\section{Genealogical functions and Young tableaux}

Take $N$ spins $\tfrac12$ with orthonormal one-spin states $\alpha$ (projection $+\tfrac12$) and $\beta$ (projection $-\tfrac12$), and set $\hbar=1$. In a product function the $i$th factor belongs to spin $i$. The transposition $P_{ij}$ exchanges the $i$th and $j$th factors; it is Hermitian and its square is $1$. The neighbour transpositions
\begin{equation}
P_k\equiv P_{k-1,k},\qquad k=2,\dots,N,
\end{equation}
generate the symmetric group, so their matrices fix a representation.

\subsection*{Paths}

Couple the spins in the order $1,2,\dots,N$, and write $\mathbf S_{(k)}=\mathbf s_1+\dots+\mathbf s_k$. Adding a spin $\tfrac12$ to a multiplet $j$ gives one multiplet $j+\tfrac12$ (an up step, $u$) and, if $j>0$, one multiplet $j-\tfrac12$ (a down step, $d$). A coupling history is a path
\begin{equation}
T=(S_0,S_1,\dots,S_N),\qquad S_0=0,\quad S_k=S_{k-1}\pm\tfrac12\ge0,\quad S_N=S,
\end{equation}
also written as a word in $u$ and $d$. Its first $k$ steps form the path $T_k$.

The genealogical function $|T,M\rangle$ is the normalised eigenfunction of every $\mathbf S_{(k)}^2$, with eigenvalue $S_k(S_k+1)$, and of the total projection, with eigenvalue $M$. These functions form an orthonormal basis of the $2^N$-dimensional spin space. At each stage their phases obey the Condon--Shortley conventions, with the parent multiplet coupled first:

\begin{itemize}
\item[(C1)] The lowering operator of the first $k$ spins takes $|T_k,m\rangle$ to $\sqrt{(S_k+m)(S_k-m+1)}\,|T_k,m-1\rangle$.
\item[(C2)] In $|T_k,S_k\rangle$ the term containing the top parent state $|T_{k-1},S_{k-1}\rangle$ has a positive coefficient.
\end{itemize}

Let $V_{SM}$ be the span of the $|T,M\rangle$ with end point $S$, and put $p=N/2-S$. There are $\binom Np$ product functions with $M=S$, and each path ending at $S$ or higher supplies one basis function with this $M$. Subtracting the count for $M=S+1$ gives
\begin{equation}\label{eq:dim}
\dim V_{SM}=\binom Np-\binom N{p-1},\qquad \binom N{-1}=0 .
\end{equation}

\subsection*{Statement}

Fix $k$, put $s=S_{k-2}$, and consider steps $k-1$ and $k$.

(a) For two like steps, $uu$ or $dd$,
\begin{equation}\label{eq:like}
P_k|T,M\rangle=|T,M\rangle .
\end{equation}

(b) For unlike steps $S_k=s$. Let $T_+$ (steps $ud$) and $T_-$ (steps $du$) agree in all other steps. For $s>0$ their two functions span a space invariant under $P_k$, and in the order $T_+,T_-$
\begin{equation}\label{eq:block}
P_k=\frac1{2s+1}
\begin{pmatrix}-1&2\sqrt{s(s+1)}\\ 2\sqrt{s(s+1)}&1\end{pmatrix}.
\end{equation}
For $s=0$ the path $T_-$ does not exist, and $P_k|T_+,M\rangle=-|T_+,M\rangle$.

(c) The matrices are independent of $M$, and $V_{SM}$ carries the irreducible representation $[N/2+S,\,N/2-S]$.

\subsection*{The statement in terms of tableaux}

Write the numbers $1,\dots,N$ in turn into two left-aligned rows: $k$ goes into the first row if step $k$ is $u$, into the second if it is $d$. After $k$ steps the row lengths are $k/2\pm S_k$. The condition $S_k\ge0$ says that the second row never outgrows the first. Paths ending at $S$ therefore correspond one to one to standard tableaux of shape $[N-p,p]$, those whose entries increase along rows and down columns.

The content $c_k$ of the box holding $k$ is its column number minus its row number. The row lengths before step $k$ give
\begin{equation}\label{eq:content}
c_k=\begin{cases}\tfrac12(k-1)+S_{k-1},&\text{step $k$ is }u,\\[2pt]
\tfrac12(k-1)-S_{k-1}-1,&\text{step $k$ is }d.\end{cases}
\end{equation}
The axial distance is $r=c_k-c_{k-1}$. The four cases are
\begin{equation}\label{eq:axial}
\begin{array}{c|ccc}
\text{steps}&c_{k-1}&c_k&r\\ \hline
uu&k/2+s-1&k/2+s&1\\
dd&k/2-s-2&k/2-s-1&1\\
ud&k/2+s-1&k/2-s-2&-(2s+1)\\
du&k/2-s-2&k/2+s-1&2s+1
\end{array}
\end{equation}
Let $T'$ be the tableau $T$ with $k-1$ and $k$ exchanged. For $|r|=1$ the two numbers are neighbours in a row or a column, and $T'$ is not standard. For $|r|>1$ the exchange interchanges $T_+$ and $T_-$. Since $1-(2s+1)^{-2}=4s(s+1)/(2s+1)^2$, statements (a) and (b) together are equivalent to
\begin{equation}\label{eq:young}
P_k|T,M\rangle=\frac1r\,|T,M\rangle+\sqrt{1-\frac1{r^2}}\;|T',M\rangle ,
\end{equation}
where the last term is absent for $|r|=1$.

\section{First derivation: Clebsch--Gordan expansion}

The method is to write out the last two couplings and exchange the two spins in the resulting functions.

\subsection*{Coupling formulas}

Under (C1) and (C2) the Clebsch--Gordan series for $j\otimes\tfrac12$ reads
\begin{equation}\label{eq:cg}
\begin{aligned}
|j+\tfrac12,m\rangle&=\sqrt{\frac{j+m+\frac12}{2j+1}}\,|j,m-\tfrac12\rangle\alpha
+\sqrt{\frac{j-m+\frac12}{2j+1}}\,|j,m+\tfrac12\rangle\beta,\\
|j-\tfrac12,m\rangle&=-\sqrt{\frac{j-m+\frac12}{2j+1}}\,|j,m-\tfrac12\rangle\alpha
+\sqrt{\frac{j+m+\frac12}{2j+1}}\,|j,m+\tfrac12\rangle\beta .
\end{aligned}
\end{equation}
A ket whose projection exceeds its spin in modulus is zero.

Applying \eqref{eq:cg} to the spins $k+1,\dots,N$ gives
\begin{equation}\label{eq:spectator}
|T,M\rangle=\sum_m|T_k,m\rangle\,\chi_m .
\end{equation}
The function $\chi_m$ of these later spins is fixed by $m$, $M$ and $S_k,\dots,S_N$. It is thus the same for $T_+$ and $T_-$, and $P_k$ does not act on it. It suffices to find the action of $P_k$ on $|T_k,m\rangle$ and to show that the coefficients are independent of $m$.

Let $|s,\mu\rangle$ be the multiplet of the first $k-2$ spins, belonging to $T_{k-2}$. A function of $k$ spins with projection $m$ built on it is a combination of
\begin{equation}
\begin{aligned}
e_1&=|s,m-1\rangle\alpha\alpha,&\qquad e_2&=|s,m\rangle\alpha\beta,\\
e_3&=|s,m\rangle\beta\alpha,&\qquad e_4&=|s,m+1\rangle\beta\beta .
\end{aligned}
\end{equation}
The operator $P_k$ leaves $e_1$ and $e_4$ unchanged and interchanges $e_2$ and $e_3$.

\subsection*{Like steps}

Use \eqref{eq:cg} with $j=s\pm\tfrac12$ for spin $k$, then with $j=s$ and projections $m\mp\tfrac12$ for spin $k-1$. Labelling the functions by their last two steps,
\begin{equation}
\begin{aligned}
\sqrt{(2s+1)(2s+2)}\,|uu\rangle={}&\sqrt{(s+m)(s+m+1)}\,e_1\\
&+\sqrt{(s+m+1)(s-m+1)}\,(e_2+e_3)\\
&+\sqrt{(s-m)(s-m+1)}\,e_4,\\
\sqrt{2s(2s+1)}\,|dd\rangle={}&\sqrt{(s-m)(s-m+1)}\,e_1\\
&-\sqrt{(s+m)(s-m)}\,(e_2+e_3)\\
&+\sqrt{(s+m)(s+m+1)}\,e_4 .
\end{aligned}
\end{equation}
In both, $e_2$ and $e_3$ have equal coefficients. Both are therefore unchanged by $P_k$, which proves \eqref{eq:like}.

\subsection*{Unlike steps}

The same substitution gives
\begin{equation}
\begin{aligned}
A\equiv\sqrt{(2s+1)(2s+2)}\,|ud\rangle={}&-\sqrt{(s+m)(s-m+1)}\,e_1+(s+m+1)\,e_2\\
&-(s-m+1)\,e_3+\sqrt{(s-m)(s+m+1)}\,e_4,\\
B\equiv\sqrt{2s(2s+1)}\,|du\rangle={}&-\sqrt{(s+m)(s-m+1)}\,e_1-(s-m)\,e_2\\
&+(s+m)\,e_3+\sqrt{(s-m)(s+m+1)}\,e_4 .
\end{aligned}
\end{equation}
Separate the parts that are even and odd under $P_k$:
\begin{equation}
\begin{aligned}
g&=-\sqrt{(s+m)(s-m+1)}\,e_1+m\,(e_2+e_3)+\sqrt{(s-m)(s+m+1)}\,e_4,\\
h&=e_2-e_3 .
\end{aligned}
\end{equation}
Then $P_kg=g$, $P_kh=-h$, and
\begin{equation}\label{eq:AB}
A=g+(s+1)h,\qquad B=g-sh,\qquad h=\frac{A-B}{2s+1}.
\end{equation}
All dependence on $m$ now sits inside $g$ and $h$. Reversing the sign of $h$,
\begin{equation}
\begin{aligned}
P_kA&=A-2(s+1)h=\frac{-A+2(s+1)B}{2s+1},\\
P_kB&=B+2sh=\frac{2sA+B}{2s+1}.
\end{aligned}
\end{equation}
For $s>0$ the norms of $B$ and $A$ are in the ratio $\sqrt{s/(s+1)}$. Dividing each line by the norm of its function,
\begin{equation}\label{eq:pair}
\begin{aligned}
P_k|ud\rangle&=\frac{-|ud\rangle+2\sqrt{s(s+1)}\,|du\rangle}{2s+1},\\
P_k|du\rangle&=\frac{2\sqrt{s(s+1)}\,|ud\rangle+|du\rangle}{2s+1}.
\end{aligned}
\end{equation}
For $s=0$ one has $m=0$ and $g=0$, so $|ud\rangle=h/\sqrt2$ changes sign under $P_k$.

The coefficients in \eqref{eq:pair} contain no $m$. Multiplying by $\chi_m$ and summing as in \eqref{eq:spectator} gives \eqref{eq:block} for every $M$. Every permutation is a product of the $P_k$, so its matrix is independent of $M$ as well.

\subsection*{Identification}

Young's theorem on the orthogonal form states the following. Take an orthonormal basis labelled by the standard tableaux of a shape $\lambda$, and let each neighbour transposition act by the rule \eqref{eq:young}, with $r$ the axial distance. These matrices generate the irreducible representation $[\lambda]$.

By \eqref{eq:axial} the matrices just computed obey this rule, and the paths run through all standard tableaux of shape $[N-p,p]$. Hence $V_{SM}$ carries $[N/2+S,\,N/2-S]$ in Young's orthogonal form, which proves (c).

\section{Second derivation: Jucys--Murphy operators}

The method is to express the intermediate spins through permutations and to deduce the matrices from the multiplication rules of the group.

\subsection*{A commuting set that labels the paths}

The operator $2\,\mathbf s_i\cdot\mathbf s_j=(\mathbf s_i+\mathbf s_j)^2-\tfrac32$ equals $\tfrac12$ on the symmetric triplet and $-\tfrac32$ on the antisymmetric singlet. This gives Dirac's identity
\begin{equation}\label{eq:dirac}
P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j .
\end{equation}
Define the Hermitian Jucys--Murphy operators $X_1=0$ and $X_k=\sum_{i<k}P_{ik}$. By \eqref{eq:dirac},
\begin{equation}\label{eq:X}
X_k=\frac{k-1}2+2\,\mathbf S_{(k-1)}\cdot\mathbf s_k
=\frac{k-1}2+\mathbf S_{(k)}^2-\mathbf S_{(k-1)}^2-\frac34 .
\end{equation}
Each genealogical function is thus an eigenfunction of every $X_k$. With $j=S_{k-1}$, the difference $S_k(S_k+1)-j(j+1)$ is $j+\tfrac34$ for an up step and $-j-\tfrac14$ for a down step. Comparison with \eqref{eq:content} shows that the eigenvalue is the content:
\begin{equation}
X_k|T,M\rangle=c_k|T,M\rangle .
\end{equation}
For given $S_{k-1}$ the two values in \eqref{eq:content} differ by $2S_{k-1}+1>0$. By induction on $k$, the list $(c_1,\dots,c_N)$ determines the path. At fixed $M$ each joint eigenspace of the $X_k$ is therefore one-dimensional.

\subsection*{Exchange relations}

Conjugation by $P_k$ interchanges the labels $k-1$ and $k$. For $j<k-1$ it leaves each term of $X_j$ unchanged; for $j>k$ it interchanges two terms of $X_j$. Hence
\begin{equation}\label{eq:commute}
P_kX_j=X_jP_k,\qquad j\ne k-1,k .
\end{equation}
Also $P_kX_{k-1}P_k=\sum_{i<k-1}P_{ik}=X_k-P_k$. Multiplying this by $P_k$ on the right, or on the left, gives
\begin{equation}\label{eq:hecke}
X_kP_k=P_kX_{k-1}+1,\qquad X_{k-1}P_k=P_kX_k-1 .
\end{equation}

\subsection*{Diagonal elements and moduli}

By \eqref{eq:axial}, $r\ne0$. Define
\begin{equation}
|\phi\rangle=\Bigl(P_k-\frac1r\Bigr)|T,M\rangle .
\end{equation}
Permutations commute with the total spin, which is symmetric in the labels, so $|\phi\rangle$ lies in $V_{SM}$. From \eqref{eq:hecke} and $r=c_k-c_{k-1}$,
\begin{equation}
\begin{aligned}
X_k|\phi\rangle&=\Bigl(c_{k-1}P_k+1-\frac{c_k}r\Bigr)|T,M\rangle=c_{k-1}|\phi\rangle,\\
X_{k-1}|\phi\rangle&=\Bigl(c_kP_k-1-\frac{c_{k-1}}r\Bigr)|T,M\rangle=c_k|\phi\rangle .
\end{aligned}
\end{equation}
By \eqref{eq:commute} the other eigenvalues are unchanged. So $|\phi\rangle$ is either zero or a joint eigenfunction with $c_{k-1}$ and $c_k$ exchanged. These two values differ, and $X_k$ is Hermitian, so $|\phi\rangle$ is orthogonal to $|T,M\rangle$. Since $P_k$ preserves the norm,
\begin{equation}\label{eq:modulus}
\langle T,M|P_k|T,M\rangle=\frac1r,\qquad \langle\phi|\phi\rangle=1-\frac1{r^2}.
\end{equation}

For $|r|=1$ the function $|\phi\rangle$ vanishes. This gives $P_k=+1$ for like steps and $P_k=-1$ for $ud$ at $s=0$.

For $|r|>1$ the exchanged list of contents is that of $T'$. The joint eigenspace is one-dimensional, so
\begin{equation}\label{eq:b}
|\phi\rangle=b\,|T',M\rangle,\qquad |b|=\frac{2\sqrt{s(s+1)}}{2s+1}.
\end{equation}

\subsection*{Independence of $M$, and the sign}

Apply the total lowering operator to $P_k|T,M\rangle=r^{-1}|T,M\rangle+b\,|T',M\rangle$ with $M>-S$. It commutes with $P_k$. By (C1) it multiplies all three terms by the same nonzero factor, because $T$ and $T'$ end at the same $S$. Thus $b$ has the same value at $M-1$ as at $M$, and it suffices to find its phase at $M=S$.

Let $w_T$ be the product function with $\alpha$ at each up step of $T$ and $\beta$ at each down step. For every $j$, its first $j$ spins have total projection $S_j$. Its overlap with $|T,S\rangle$ is therefore the product of the coefficients named in (C2), one from each stage, so
\begin{equation}\label{eq:positive}
\langle w_T|T,S\rangle>0 .
\end{equation}
In $w_{T_+}$ the first $k-1$ spins have projection $s+\tfrac12$. In $|T_-,S\rangle$ they have spin $s-\tfrac12$, which does not admit that projection. Hence $\langle w_{T_+}|T_-,S\rangle=0$.

Now take $T=T_-$ in \eqref{eq:b} and project on $w_{T_+}$. With $P_kw_{T_+}=w_{T_-}$,
\begin{equation}
\langle w_{T_-}|T_-,S\rangle=\langle w_{T_+}|P_k|T_-,S\rangle=b\,\langle w_{T_+}|T_+,S\rangle .
\end{equation}
By \eqref{eq:positive}, $b$ is real and positive. Hermiticity of $P_k$ gives the other off-diagonal element the same value. With \eqref{eq:modulus} this proves \eqref{eq:young}, and hence (a) and (b), for every $M$.

\subsection*{Irreducibility}

Let $W$ be a nonzero subspace of $V_{SM}$ invariant under all permutations. It is then invariant under every polynomial in the $X_j$. For two different paths $T$ and $U$ choose an index $j=j(U)$ at which their contents differ. The operator
\begin{equation}
\Pi_T=\prod_{U\ne T}\frac{X_{j(U)}-c_{j(U)}(U)}{c_{j(U)}(T)-c_{j(U)}(U)},
\end{equation}
with $U$ running over the other paths that end at $S$, is the projector on $|T,M\rangle$ within $V_{SM}$. Applying these projectors to a nonzero vector of $W$ shows that $W$ contains at least one genealogical function.

A pair $du$ starts from $s\ge\tfrac12$, so its $b$ is nonzero. If $W$ contains the function of one of $T_+$ and $T_-$, it therefore contains that of the other. Replacing $du$ by $ud$ repeatedly carries any path into $u^{N-p}d^{\,p}$. All paths are thus linked by such exchanges, and $W=V_{SM}$. The representation is irreducible.

\subsection*{The shape}

Take $M=S$ and the path $T_0=(ud)^p\,u^{N-2p}$. The product of singlets on the pairs $(1,2),\dots,(2p-1,2p)$, followed by $N-2p$ factors $\alpha$, has the intermediate spins of $T_0$. Therefore
\begin{equation}\label{eq:polytabloid}
|T_0,S\rangle\propto\prod_{j=1}^{p}\bigl(1-P_{2j-1,2j}\bigr)\,w_{T_0}.
\end{equation}
A product function with $p$ factors $\beta$ is specified by the set of their positions. Regarding this set as the second row identifies the function with a tabloid of shape $[N-p,p]$, a tableau whose rows are unordered. The identification commutes with permutations.

The two-box columns of the tableau $T_0$ are the pairs $(2j-1,2j)$. The right side of \eqref{eq:polytabloid} is thus the column antisymmetriser of $T_0$ applied to its tabloid: a polytabloid. By definition, the permutations of a polytabloid span the Specht module $[N-p,p]$. This module is a nonzero invariant subspace of the irreducible $V_{SS}$, so the two coincide. With the independence of $M$, this proves (c).

\section{The matrices for an open chain of eight sites}

Model a chain of eight Cu sites in Sr$_2$CuO$_3$ by eight spins $\tfrac12$ with open ends and isotropic nearest-neighbour exchange of assumed strength $J=200$ meV. The energies below are those of this model. By \eqref{eq:dirac},
\begin{equation}\label{eq:H}
H=J\sum_{k=2}^{8}\mathbf s_{k-1}\cdot\mathbf s_k=\frac J2\Bigl(K-\frac72\Bigr),\qquad K=\sum_{k=2}^{8}P_k .
\end{equation}
By (c), $H$ has one block for each $S$, repeated for the $2S+1$ values of $M$. For $S=0,1,2,3,4$ the shapes are $[4,4]$, $[5,3]$, $[6,2]$, $[7,1]$, $[8]$, and \eqref{eq:dim} gives the dimensions 14, 28, 20, 7, 1.

\subsection*{The singlet block}

On the path $T_0=udududud$, each of $P_2,P_4,P_6,P_8$ meets $ud$ at $s=0$ and gives $-1$. Each of $P_3,P_5,P_7$ meets $du$ at $s=\tfrac12$, with diagonal element $\tfrac12$ and off-diagonal element $\sqrt3/2$. Thus
\begin{equation}
K|T_0\rangle=-\frac52\,|T_0\rangle+\frac{\sqrt3}2\bigl(|uuddudud\rangle+|uduuddud\rangle+|ududuudd\rangle\bigr),
\end{equation}
and $\langle T_0|H|T_0\rangle=-3J$. The other columns of $K$ follow from \eqref{eq:like} and \eqref{eq:block} with $s\le\tfrac32$. Diagonalising the block gives the two lowest singlet levels
\begin{equation}
E_0=-3.3749\,J,\qquad E_1=-2.3338\,J .
\end{equation}
With the assumed $J$ they are 208 meV apart, and $E_0$ lies 75.0 meV below the mean energy of the product of four singlets.

\subsection*{The block $S=3$}

Label a path by the position $q=2,\dots,8$ of its single down step. The operator $P_k$ meets $ud$ on the path $q=k$ and $du$ on the path $q=k-1$, with $2s+1=k-1$; on the other paths it is $+1$. So $K$ is symmetric and tridiagonal:
\begin{equation}\label{eq:tri}
K_{qq}=5-\frac1{q-1}+\frac1q,\quad K_{q,q+1}=\frac{\sqrt{q^2-1}}q\quad(q\le7),\qquad K_{88}=6-\frac17 .
\end{equation}
For comparison, let $\psi_x$ be the amplitude of the product function with a single $\beta$ at site $x$. Then $(K\psi)_x=5\psi_x+\psi_{x-1}+\psi_{x+1}$, with $\psi_0=\psi_1$ and $\psi_9=\psi_8$. The solutions are $\psi_x=\cos[\pi l(x-\tfrac12)/8]$ for $l=0,\dots,7$, with eigenvalues $5+2\cos(\pi l/8)$. The uniform solution $l=0$ has $S=4$. The other seven give the spectrum of \eqref{eq:tri}, and by \eqref{eq:H} the levels
\begin{equation}
E=J\Bigl(\frac34+\cos\frac{\pi l}8\Bigr),\qquad l=1,\dots,7 .
\end{equation}

The levels found by diagonalising \eqref{eq:tri} in the path basis (points, numbered from the highest down) are compared with this cosine from the product basis (curve, drawn for continuous $l$), at $J=200$ meV. All seven points lie on the curve. At $l=0$ the curve reaches the $S=4$ level $7J/4$, which lies outside the block $S=3$ and has no point.

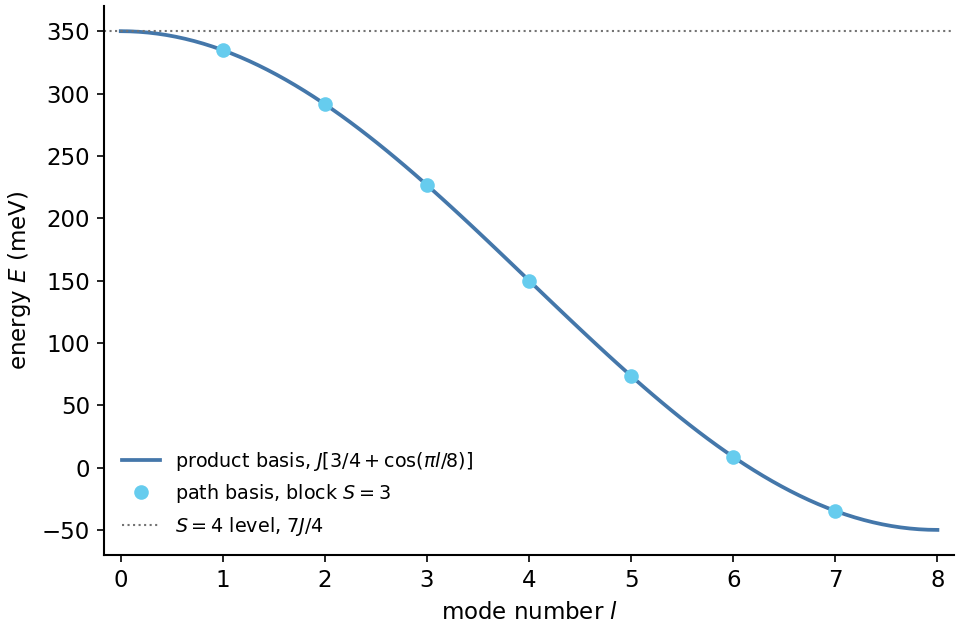

\section{What each route assumes}

\textbf{Both routes} take spins $\tfrac12$ with orthonormal one-spin states, coupled one at a time in the order in which the $P_k$ are numbered. Both use the addition rule for $j\otimes\tfrac12$ and the correspondence between paths and tableaux. Neither uses a Hamiltonian, so (a) to (c) hold for every $N$ and every allowed $S$ and $M$. The form of $H$ and the value of $J$ are premises of the chain model alone.

\textbf{The first route} assumes the explicit coefficients \eqref{eq:cg}, which contain both phase conventions. From them it obtains every matrix element with its sign, and the independence of $M$ appears as the absence of $m$ from the coefficients in \eqref{eq:AB}. For irreducibility and for the shape it assumes Young's theorem.

\textbf{The second route} assumes Dirac's identity, the unitarity of permutations and the definition of the Specht module. It uses neither the values of the coupling coefficients nor Young's theorem. The diagonal elements, the moduli of the off-diagonal elements, irreducibility and the shape follow without a phase convention. Convention (C1) makes $b$ independent of $M$, and (C2) makes it positive.

\textbf{The phases} affect the off-diagonal elements as follows. Replacing $|T,M\rangle$ by $\eta_T|T,M\rangle$ with $\eta_T=\pm1$ keeps the diagonal and multiplies $b$ by $\eta_T\eta_{T'}$. Coupling the new spin first in each Clebsch--Gordan coefficient reverses the sign of each down step. Then $\eta_T=(-1)^p$ is common to all paths ending at $S$, and the matrices are unchanged. Taking for $\eta_T$ the product of $(-1)^q$ over the positions $q$ of the down steps reverses every off-diagonal element of the $P_k$, since $T$ and $T'$ differ by moving one down step by one place. The resulting matrices form an equivalent representation $[N/2+S,\,N/2-S]$.